Two grain orientations in a TaN gate: getting ΔΦ and p back from threshold voltages

The problem

I have threshold voltages for a model fully depleted SOI transistor with a TaN gate. Every grain of the gate has one of two orientations: H, with the higher work function Φ_H, or L, with the lower Φ_L. I want the separation ΔΦ = Φ_H − Φ_L and the probability p that a grain is H. The data below are made for this exercise and rounded as simulation output would be; they aren't measurements on TaN.

Grain maps. The grain size is the square root of the mean grain area, here 4 nm. The grains fall into three area classes:

area 8 nm²: 8 grains in gate A, 18 in gate B
area 16 nm²: 14 grains in gate A, 24 in gate B
area 24 nm²: 8 grains in gate A, 18 in gate B

Gate A thus has 30 grains on 480 nm², and gate B has 60 grains on 960 nm².

Threshold voltages. For each gate, 400 devices were run on the same map, with the orientations drawn afresh for each device.

gate A, mean threshold: V̄ = 0.371 V
gate A, standard deviation: s = 18.6 mV
gate B, standard deviation: s_B = 12.9 mV
reference device, all grains H: V_H = 0.452 V

The standard deviations come from the unbiased variance, with divisor M − 1 for M devices. The areas were read off a drawn map, which gives the sum S defined below a relative standard error u_S = 0.04, independent between the two maps and independent of the orientation draws.

Find ΔΦ and p, with their errors.

What I assume

1. Grain orientations are independent, each H with probability p.
2. The channel responds to the area average Φ̄ of the work function, every part of the gate counting equally.
3. Film, oxide, doping, bias and threshold criterion are the same in all devices.

For a uniform gate, the work function enters the electrostatic boundary condition through V_G − Φ/e, so raising Φ by some amount raises the threshold by that amount over e. With assumption 2 the same holds for the mixed gate:

V_T = V₀ + Φ̄/e, with V₀ common to all devices.

I work in volts and write D = ΔΦ/e.

Forward model

Let grain i have area A_i and weight w_i = A_i/ΣA_j, so that Σw_i = 1. Let b_i = 1 for H and 0 for L. Then

V_T = V₀ + Φ_L/e + D Σ w_i b_i.

Each b_i has mean p and variance p(1 − p). The mean threshold lies below the all-H reference by

m = V_H − ⟨V_T⟩ = (1 − p) D.   (1)

Independence removes the cross terms from the variance, which leaves

v = D² p(1 − p) S, S = Σ w_i² = ΣA_i²/(ΣA_i)².   (2)

Now S in terms of the area spread. Let CV be the standard deviation of grain area over the mean area Ā, taken over the N grains of one map with divisor N. Then ΣA_i² = N Ā²(1 + CV²) and ΣA_i = N Ā, so

S = (1 + CV²)/N.   (3)

For a given map this is an identity. If the areas are instead drawn independently from a distribution with finite variance, the law of large numbers gives N S → 1 + CV² as N grows, with CV now that of the distribution.

For gate A I get CV² = 0.133 and S = 0.0378.

What the spread alone can tell me

Equation (2) contains D and p in the single combination D² p(1 − p), so s by itself can't separate them. It does set a floor: since p(1 − p) ≤ 1/4,

D ≥ 2s/√S = 191 mV.

The reference device supplies the missing equation.

Inversion

I square (1) and divide (2) by S times the result:

r ≡ v/(S m²) = p/(1 − p).

Hence

p = r/(1 + r), D = m/(1 − p) = m(1 + r) = m + v/(S m).   (4)

The solution is unique for m > 0 and v > 0. With m = 81 mV and v = s², I find r = 1.40, and so

p = 0.583, D = 194 mV, ΔΦ = 194 meV.

As a function of m at fixed v and S, D in (4) has its minimum at m = √(v/S), where r = 1 and p = 1/2. The minimum value is 2√(v/S), the same floor as above.

The two curves cross only once, at p = 0.583 and D = 194 mV, where the spread curve is still close to its minimum at p = 1/2. Each gives the D that one gate A datum requires at a given p: the spread through (2), with s = 18.6 mV and S = 0.0378 held fixed, and the mean threshold through (1), with m = 81 mV.

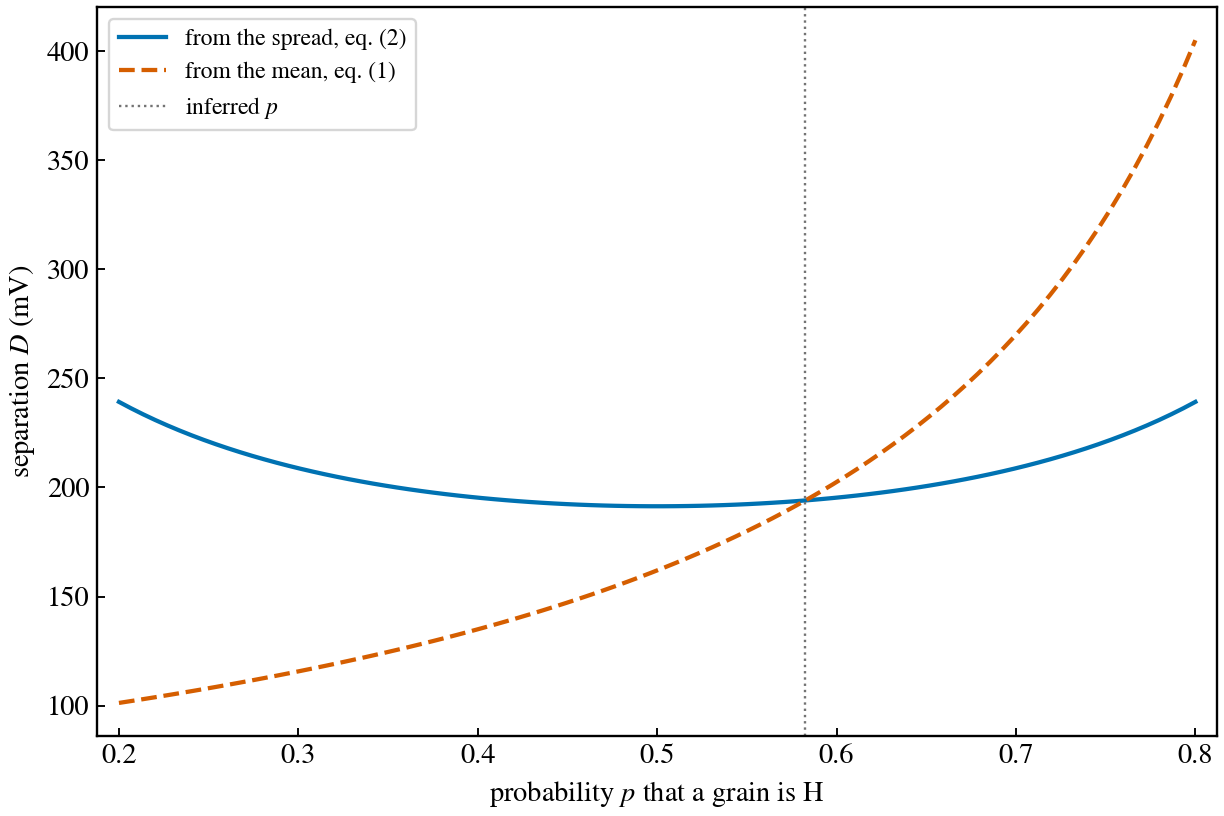

The area spread matters here. Had I taken all grains as equal, I would have put S = 1/N. The term v/(S m) equals pD, so D would have come out too large by pD·CV² = 15.1 mV. That is more than the whole standard error I find below.

How errors in the data carry through

I differentiate (4) and replace v/(S m) by pD:

dD = a dm + pD (dv/v − dS/S), a = (1 − 2p)/(1 − p)   (5)
dp = p(1 − p) (dv/v − dS/S − 2 dm/m).   (6)

The coefficient a vanishes at p = 1/2: there, to first order, an error in the mean threshold leaves D alone. Here a = −0.396.

The errors of V̄ and s² come from the same devices, so I need their covariance too. Let y_j be the deviation of device j from the true mean. The unbiased variance splits as

s² = (1/M) Σ y_j² − [1/(M(M − 1))] Σ_{j≠k} y_j y_k.

The two parts are uncorrelated. The first has variance (μ₄ − v²)/M, with μ₄ the fourth central moment; the second has variance 2v²/[M(M − 1)]. Writing μ₄ = 3v² + κ₄, with κ₄ the fourth cumulant, I add them:

Var(s²) = κ₄/M + 2v²/(M − 1).   (7)

The second part is also uncorrelated with V̄, and the first gives

Cov(V̄, s²) = κ₃/M, Var(V̄) = v/M,   (8)

where κ₃ is the third cumulant, equal to the third central moment.

The model itself supplies these cumulants. Cumulants of independent terms add, and a factor w_i D enters the n-th cumulant as its n-th power. With the cumulants of a variable that is 1 with probability p and 0 otherwise,

κ₃ = D³ p(1 − p)(1 − 2p) Σw_i³
κ₄ = D⁴ p(1 − p)[1 − 6p(1 − p)] Σw_i⁴.

I define two short forms:

E = Var(s²)/v² = 2/(M − 1) + κ₄/(M v²)
C = κ₃/(M v).

For gate A, √E = 0.0692: this is the relative standard error of the variance. The standard error of the mean is s/√M = 0.930 mV.

Since m = V_H − V̄, an error in V̄ enters m with a minus sign. Squaring and averaging (5) and (6) gives

u_D² = a² v/M + (pD)² (E + u_S²) − 2a pD C   (9)
u_p² = [p(1 − p)]² [E + u_S² + 4v/(M m²) + 4C/m].   (10)

These are first-order errors, evaluated at the inferred parameters. The numbers are

u_D = 9.0 mV, u_p = 0.020.

As M → ∞ at fixed u_S, the sampling terms in (9) vanish and u_D tends to pD u_S = 4.5 mV. More devices on the same map can't take the error below that; a better reading of the areas can.

The errors of D and p are linked. Multiplying (5) by (6) and averaging gives

Cov(D, p) = p(1 − p) [pD(E + u_S²) + (2pD/m − a) C − 2a v/(M m)],

which amounts to a correlation coefficient of 0.971. I therefore have to carry the pair with its covariance. The product (1 − p)D shows why: by (1) it equals m, whose sampling error is s/√M, whatever the error in S.

Rounding

V̄ and V_H are each rounded to within 0.5 mV, and s to within 0.05 mV. In the worst case these add up in m and in v, and to first order (5) and (6) bound the shifts by

|δD| ≤ 1.0 mV, |δp| ≤ 0.0073.

Both bounds are smaller than the standard errors, and I quote them separately because they are bounds and not standard deviations.

Gate B as a check

I kept gate B out of the inversion. Its map gives S_B = 0.0192, and the inferred parameters predict

s_B = D √[p(1 − p) S_B] = 13.2 mV, against the given 12.9 mV.

What does this test? By (2) the ratio v/v_B equals S/S_B for any D and p. The comparison therefore probes the model that leads to (2), and says nothing new about the two parameters. I compare logarithms:

z = [ln(s²/s_B²) − ln(S/S_B)] / √(E + E_B + 2u_S²).

E_B is E with the weights of gate B, and u_S² appears twice because the two maps were read independently. The result is z = 0.47. The mismatch is less than one standard error, so gate B gives me no reason to drop the assumption of independent grains.

Answer

ΔΦ = 194 meV with standard error 9.0 meV
p = 0.583 with standard error 0.020
correlation coefficient of the two errors: 0.971

These are the parameters of the model gate behind the exercise data, under assumptions 1 to 3.